# Bogomolny bound for the planar O(3) model

## Conventions

The field is a unit vector $\mathbf n(x,y)=(n_1,n_2,n_3)$ on the plane, with components in a right-handed basis $\mathbf e_1,\mathbf e_2,\mathbf e_3$. We write $(r,\varphi)$ for polar coordinates and $z=x+iy$ for the complex coordinate. A variable used as a subscript denotes a partial derivative, and $|\nabla\mathbf n|^2=|\mathbf n_x|^2+|\mathbf n_y|^2$. The stiffness $J>0$ has the dimension of an energy. The energy $E$ and the topological charge $Q$ are

$$E=\frac J2\int|\nabla\mathbf n|^2\,d^2x,\qquad Q=\frac1{4\pi}\int q\,d^2x,\qquad q=\mathbf n\cdot(\mathbf n_x\times\mathbf n_y).\tag{1}$$

We call a field *admissible* if it is smooth on the plane and, written in the coordinate $1/z$, also smooth at $z=\infty$. An admissible field is thus a smooth map from the Riemann sphere to the unit sphere. It tends to a constant vector at large $r$, its gradient falls off at least as fast as $r^{-2}$, and both integrals in (1) converge. A *deformation* is a family of admissible fields that depends smoothly on a parameter $\tau$, the point at infinity included.

## Problem 1. The charge is a conserved integer

Show that $Q$ does not change under a deformation, and identify it as an integer.

**Solution.** Differentiating $\mathbf n\cdot\mathbf n=1$ shows that $\mathbf n_x$, $\mathbf n_y$ and $\mathbf n_\tau$ are perpendicular to $\mathbf n$. These three vectors lie in one plane, so their triple product vanishes. The derivative of $q$ is therefore

$$q_\tau=\mathbf n\cdot(\mathbf n_{x\tau}\times\mathbf n_y)+\mathbf n\cdot(\mathbf n_x\times\mathbf n_{y\tau}).$$

This is a divergence:

$$q_\tau=\partial_x\big[\mathbf n\cdot(\mathbf n_\tau\times\mathbf n_y)\big]+\partial_y\big[\mathbf n\cdot(\mathbf n_x\times\mathbf n_\tau)\big].$$

To check it, expand the right side. The two terms containing $\mathbf n_{xy}$ cancel, and the triple products of three first derivatives vanish as before.

Integrate over a disc of radius $R$. On its rim the brackets are of order $R^{-2}$, while the rim has length $2\pi R$. The boundary term tends to zero as $R\to\infty$, and $dQ/d\tau=0$.

The vector $\mathbf n_x\times\mathbf n_y$ is parallel or antiparallel to $\mathbf n$, so $q\,dx\,dy$ is the signed area that the element $dx\,dy$ covers on the unit sphere. By the degree theorem for smooth maps between closed, connected, oriented surfaces, the total signed area is $4\pi$ times the degree of the map. Hence $Q$ is the degree: the number of preimages of a regular value, each counted with the sign of $q$.

## Problem 2. Completing the square

Prove that $E\ge4\pi J|Q|$ and find the condition for equality. Show that a field which attains the bound solves the Euler–Lagrange equation.

**Solution.** Let $\sigma=\pm1$. Because $\mathbf n$ is a unit vector perpendicular to $\mathbf n_y$, we have $|\mathbf n\times\mathbf n_y|=|\mathbf n_y|$. A cyclic permutation of the triple product gives $\mathbf n_x\cdot(\mathbf n\times\mathbf n_y)=-q$. At every point, therefore,

$$|\mathbf n_x+\sigma\,\mathbf n\times\mathbf n_y|^2=|\nabla\mathbf n|^2-2\sigma q.$$

Multiply by $J/2$ and integrate:

$$E=4\pi J\sigma Q+\frac J2\int|\mathbf n_x+\sigma\,\mathbf n\times\mathbf n_y|^2\,d^2x.\tag{2}$$

The last integral is non-negative for both signs. Choosing $\sigma$ so that $\sigma Q=|Q|$ gives the **Bogomolny bound**

$$E\ge4\pi J|Q|.\tag{3}$$

The integrand in (2) is continuous, so equality holds if and only if the first-order equation

$$\mathbf n_x=-\sigma\,\mathbf n\times\mathbf n_y\tag{4}$$

is satisfied at every point.

By Problem 1, a small variation leaves $Q$ unchanged. A solution of (4) is thus a minimum of $E$ among its neighbours, and its first variation vanishes. Take $\delta\mathbf n=\boldsymbol\eta\times\mathbf n$, which preserves the length to first order, with $\boldsymbol\eta$ smooth and zero outside a bounded region. Integration by parts gives

$$\delta E=-J\int\boldsymbol\eta\cdot(\mathbf n\times\nabla^2\mathbf n)\,d^2x.$$

Since $\boldsymbol\eta$ is arbitrary, $\mathbf n\times\nabla^2\mathbf n=0$. Differentiating $\mathbf n\cdot\mathbf n=1$ twice gives $\mathbf n\cdot\nabla^2\mathbf n=-|\nabla\mathbf n|^2$, so the Euler–Lagrange equation takes the form $\nabla^2\mathbf n=-|\nabla\mathbf n|^2\,\mathbf n$.

## Problem 3. Stereographic coordinates

Project from the south pole, so that

$$w=u+iv=\frac{n_1+in_2}{1+n_3},\qquad \mathbf n=\frac{(2u,\;2v,\;1-|w|^2)}{1+|w|^2}.$$

The north pole is $w=0$ and the south pole is $w=\infty$. Express $E$, $Q$ and the square in (2) through $\partial=\tfrac12(\partial_x-i\partial_y)$ and $\bar\partial=\tfrac12(\partial_x+i\partial_y)$.

**Solution.** With $\Delta=1+|w|^2$, the tangent vectors are

$$\mathbf n_u=\frac2{\Delta^2}\,(1-u^2+v^2,\,-2uv,\,-2u),\qquad \mathbf n_v=\frac2{\Delta^2}\,(-2uv,\,1+u^2-v^2,\,-2v).$$

They are orthogonal, each has length $2/\Delta$, and $\mathbf n\cdot(\mathbf n_u\times\mathbf n_v)=4/\Delta^2$. The chain rule then gives

$$|\nabla\mathbf n|^2=\frac{4\,(u_x^2+u_y^2+v_x^2+v_y^2)}{\Delta^2},\qquad q=\frac{4\,(u_xv_y-u_yv_x)}{\Delta^2}.$$

The complex derivatives satisfy

$$4|\partial w|^2=(u_x+v_y)^2+(v_x-u_y)^2,\qquad 4|\bar\partial w|^2=(u_x-v_y)^2+(v_x+u_y)^2.$$

The sum of these two expressions is $2(u_x^2+u_y^2+v_x^2+v_y^2)$, and their difference is $4(u_xv_y-u_yv_x)$. Hence

$$E=4J\int\frac{|\partial w|^2+|\bar\partial w|^2}{(1+|w|^2)^2}\,d^2x,\qquad Q=\frac1\pi\int\frac{|\partial w|^2-|\bar\partial w|^2}{(1+|w|^2)^2}\,d^2x.\tag{5}$$

Subtracting and adding $4\pi JQ$ gives the two cases of (2):

$$E-4\pi JQ=8J\int\frac{|\bar\partial w|^2}{(1+|w|^2)^2}\,d^2x,\qquad E+4\pi JQ=8J\int\frac{|\partial w|^2}{(1+|w|^2)^2}\,d^2x.\tag{6}$$

Near the south pole we use $W=1/w$. Since $\partial W=-\partial w/w^2$, and likewise for $\bar\partial$, each integrand in (5) and (6) keeps its form when $w$ is replaced by $W$.

## Problem 4. The fields that attain the bound

Find all admissible fields with $E=4\pi J|Q|$, and show that every integer $Q$ occurs.

**Solution.** For $Q=0$, equality means $E=0$, so the field is constant.

For $Q>0$, the first equation of (6) requires $\bar\partial w=0$ where $w$ is finite and $\bar\partial W=0$ where $W$ is finite. These are the Cauchy–Riemann equations, so $w$ is meromorphic in the plane. An admissible field has a limit at infinity, so $w$ is meromorphic on the whole Riemann sphere, and such a function is rational:

$$w=\frac{P(z)}{D(z)},\qquad N=\max(\deg P,\deg D),\tag{7}$$

with polynomials $P$ and $D$ that have no common root. Conversely, every rational function defines an admissible field with $\bar\partial w=0$.

To find the charge, count preimages. For all but finitely many complex numbers $c$, the equation $P(z)-cD(z)=0$ has $N$ distinct roots. At each of them $q=4|w'|^2/\Delta^2$ is positive, so $Q=N$ and $E=4\pi JN$.

The reflection $y\to-y$ preserves $E$, reverses $Q$ and exchanges $z$ with $\bar z$. The minimisers with $Q=-N$ are therefore the antiholomorphic maps $w=P(\bar z)/D(\bar z)$. The two families are the **Belavin–Polyakov solutions**. They exist for every $N\ge1$, so $4\pi J|Q|$ is the minimum of the energy at each charge.

The energy depends on the polynomials through $N$ alone. For example, $w=(z^2-d^2)/\lambda^2$ with positive lengths $d$ and $\lambda$ has two cores at $z=\pm d$, where $\mathbf n=\mathbf e_3$. Its energy is $8\pi J$ for every $d$, so changing the separation within this family costs no work.

## Problem 5. The energy is independent of size

For $w=e^{i\chi}(z/\lambda)^N$, with a length $\lambda>0$ and a constant angle $\chi$, find the profile and the energy inside a radius $R$. Explain why $\lambda$ drops out of the total.

**Solution.** Here $|w|=(r/\lambda)^N$, and the in-plane part of $\mathbf n$ points at the angle $N\varphi+\chi$. The third component is

$$n_3=\frac{\lambda^{2N}-r^{2N}}{\lambda^{2N}+r^{2N}}.$$

The field points up at the centre, lies in the plane on the circle $r=\lambda$ and points down at infinity. By (5), the energy per unit area is

$$e(r)=\frac{4JN^2\lambda^{2N}r^{2N-2}}{(\lambda^{2N}+r^{2N})^2}.\tag{8}$$

The substitution $s=(r/\lambda)^{2N}$ turns $2\pi r\,e(r)\,dr$ into $4\pi JN\,ds/(1+s)^2$. The energy inside the radius $R$ is then

$$E(R)=4\pi JN\,\frac{R^{2N}}{R^{2N}+\lambda^{2N}}.\tag{9}$$

Half of the total lies inside $r=\lambda$, and for $N=1$ nine tenths lie inside $r=3\lambda$. As $R\to\infty$, the energy tends to $4\pi JN$ for every $\lambda$ and $\chi$.

The independence of size extends to every admissible field. Replace $\mathbf n(\mathbf x)$ by $\mathbf n(\mathbf x/b)$ with $b>0$. The squared gradient at corresponding points is multiplied by $b^{-2}$ and the area element by $b^2$, so in two dimensions $E$ is unchanged.

## Problem 6. The cost of a different shape

Consider fields with one turn of the in-plane angle,

$$\mathbf n=(\sin\theta\cos\varphi,\;\sin\theta\sin\varphi,\;\cos\theta),\qquad\theta=\theta(r).$$

Find $E$ and $Q$ for the trial profile $\tan(\theta/2)=(r/\lambda)^p$, where $p$ is a positive odd integer, and compare with the bound.

**Solution.** The radial derivative of $\mathbf n$ has length $|\theta'|$. The azimuthal derivative $r^{-1}\mathbf n_\varphi$ is perpendicular to it and has length $|\sin\theta|/r$. Their triple product with $\mathbf n$ is $q=\theta'\sin\theta/r$. Thus

$$E=\pi J\int\Big(\theta'^2+\frac{\sin^2\theta}{r^2}\Big)r\,dr,\qquad Q=\tfrac12\big[\cos\theta_{\rm centre}-\cos\theta_{\rm outside}\big],\tag{10}$$

where the two angles are the values at the ends of the radial integration.

The trial field is $w=z|z|^{p-1}/\lambda^p$. For odd $p$ it is smooth at the origin, and $1/w$ is smooth in the coordinate $1/z$ at infinity, so it is admissible. The angle rises from $0$ to $\pi$, which gives $Q=1$.

Differentiating the profile gives $r\theta'=p\sin\theta$. With $dr/r=d\theta/(p\sin\theta)$,

$$E=\pi J\,\frac{p^2+1}{p}\int_0^\pi\sin\theta\,d\theta=2\pi J\Big(p+\frac1p\Big)=4\pi J+2\pi J\,\frac{(p-1)^2}{p}.$$

The last term is the integral of the square in (2). It vanishes at $p=1$, the holomorphic field. For $p=3$ the energy is $5/3$ of the bound, at every size $\lambda$.

## Problem 7. A disc with a pinned rim

Let the field be smooth on the closed disc $r\le L$, with $\mathbf n=-\mathbf e_3$ on the rim, and take the integrals (1) over the disc. Show that for $Q=1$ the greatest lower bound of the energy is $4\pi J$ and that no field attains it.

**Solution.** The rim maps to a single point, so the field defines a map between spheres and $Q$ is again its degree. Equations (2) and (6) follow from pointwise identities and hold on the disc. Hence $E\ge4\pi J$.

Suppose equality held. Then $W=1/w$ would be meromorphic inside the disc, continuous up to the rim and zero on it. The Schwarz reflection principle would continue $W$ holomorphically across the rim, and the identity theorem would force $W\equiv0$. That field has $Q=0$, a contradiction.

To approach the bound, take the trial field

$$w=\frac{z}{\lambda\,(1-r^2/L^2)},\qquad W=\frac\lambda z-\frac{\lambda\bar z}{L^2}.$$

Its polar angle runs from $0$ at the centre to $\pi$ on the rim, so $Q=1$ by (10). Put $\varepsilon=\lambda/L$ and $s=r^2/L^2$. Then $\bar\partial W=-\lambda/L^2$, $|W|^2=\varepsilon^2(1-s)^2/s$, and the area element after the angular integration is $\pi L^2ds$. The first equation of (6), written for $W$, gives

$$E=4\pi J\,\big[1+2\varepsilon^2G(\varepsilon)\big],\qquad G(\varepsilon)=\int_0^1\frac{s^2\,ds}{[s+\varepsilon^2(1-s)^2]^2}.\tag{11}$$

The integrand lies strictly between $0$ and $1$ inside the interval, so

$$4\pi J<E<4\pi J\,(1+2\varepsilon^2).\tag{12}$$

As $\lambda\to0$ the upper limit tends to $4\pi J$, which is therefore the greatest lower bound.

## Problem 8. A thin magnetic film

Represent a permalloy film of thickness $t$ = 2 nm by a model ferromagnet with an assumed exchange stiffness $A$ = 10⁻¹¹ J/m. All numbers below belong to this model and not to the alloy. The direction of the magnetisation is a continuous unit vector field $\mathbf n(x,y,\zeta)$, with depth $0\le\zeta\le t$. The model has no magnetostatic, anisotropy or Zeeman term, and its energy is

$$E_{\rm film}=A\int_0^t d\zeta\int\big(|\nabla\mathbf n|^2+|\mathbf n_\zeta|^2\big)\,d^2x,$$

where $\nabla$ acts in the plane.

(a) For an unbounded film whose layers are admissible fields depending smoothly on $\zeta$, find the least energy at charge $Q$.

(b) Evaluate it for $|Q|=1$ and compare it with $k_BT$ at $T$ = 300 K.

(c) For $\lambda$ = 10, 20 and 50 nm, compare the Belavin–Polyakov solution with the trial field of Problem 7 in a pinned disc of radius $L$ = 100 nm.

**Solution.** (a) The depth acts as the parameter of a deformation, so by Problem 1 all layers have the same charge. By (3), each layer satisfies $\int|\nabla\mathbf n|^2d^2x\ge8\pi|Q|$. The term $|\mathbf n_\zeta|^2$ is non-negative, and integration over the depth gives

$$E_{\rm film}\ge8\pi At\,|Q|.\tag{13}$$

Equality holds if and only if the field is independent of depth and is one of the minimisers of Problem 4. For a field independent of depth, $E_{\rm film}$ reduces to (1) with $J=2At$, so (13) is the bound $4\pi J|Q|$.

(b) The planar stiffness is $J$ = 4.00 × 10⁻²⁰ J. The least energy at unit charge, measured from the uniform state, is

$E_0=8\pi At$ = 5.03 × 10⁻¹⁹ J = 3.14 eV.

At 300 K this is 121 times $k_BT$. The profile with $p=3$ of Problem 6 has the same charge and costs 5.23 eV.

(c) Take both fields independent of depth. For $N=1$, equation (8) gives the energy per unit volume at the centre of the Belavin–Polyakov solution as $e(0)/t=8\lambda^{-2}A$. Its total energy follows from (9). The energy in the disc follows from (11), and its upper limit from (12).

| $\lambda$ (nm) | Unbounded film: $e(0)/t$ (J/m³) | Unbounded film: energy (eV) | Pinned disc: trial energy (eV) | Pinned disc: upper limit (eV) |
|---|---|---|---|---|
| 10 | 8.00 × 10⁵ | 3.14 | 3.20 | 3.20 |
| 20 | 2.00 × 10⁵ | 3.14 | 3.35 | 3.39 |
| 50 | 32000 | 3.14 | 4.18 | 4.71 |

In the disc, the trial energy exceeds $E_0$ by 33.3 % at the largest size and by 1.89 % at the smallest, and by (12) it tends to $E_0$ as $\lambda\to0$. In the unbounded film, the central energy density falls as $\lambda^{-2}$ while the area of the core grows as $\lambda^2$. A Belavin–Polyakov texture of unit charge in the model film therefore has the energy $8\pi At$ = 3.14 eV at every size.

How does a pinned rim change the dependence of the energy on size? The plot shows the energy at unit charge against $\lambda$ for $t$ = 2 nm, $A$ = 10⁻¹¹ J/m and a disc of radius $L$ = 100 nm. The Belavin–Polyakov energy of the unbounded film stays at $E_0$, while the trial energy in the disc rises with $\lambda$, lies between $E_0$ and the upper limit (12), and approaches $E_0$ only as the texture shrinks to a point.

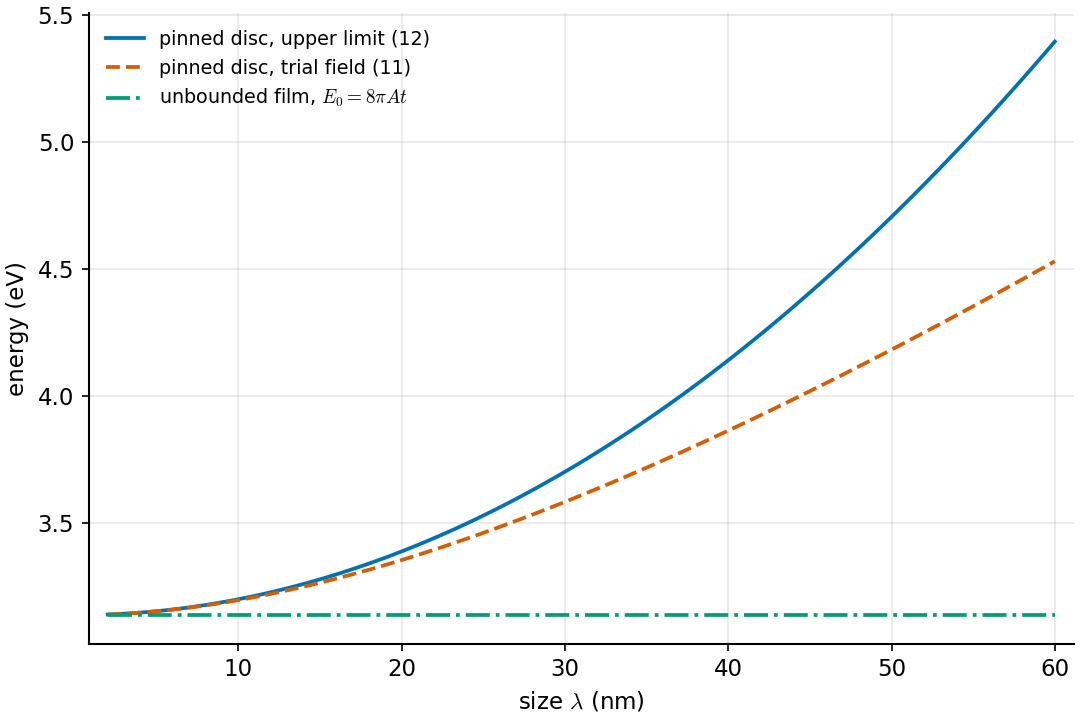

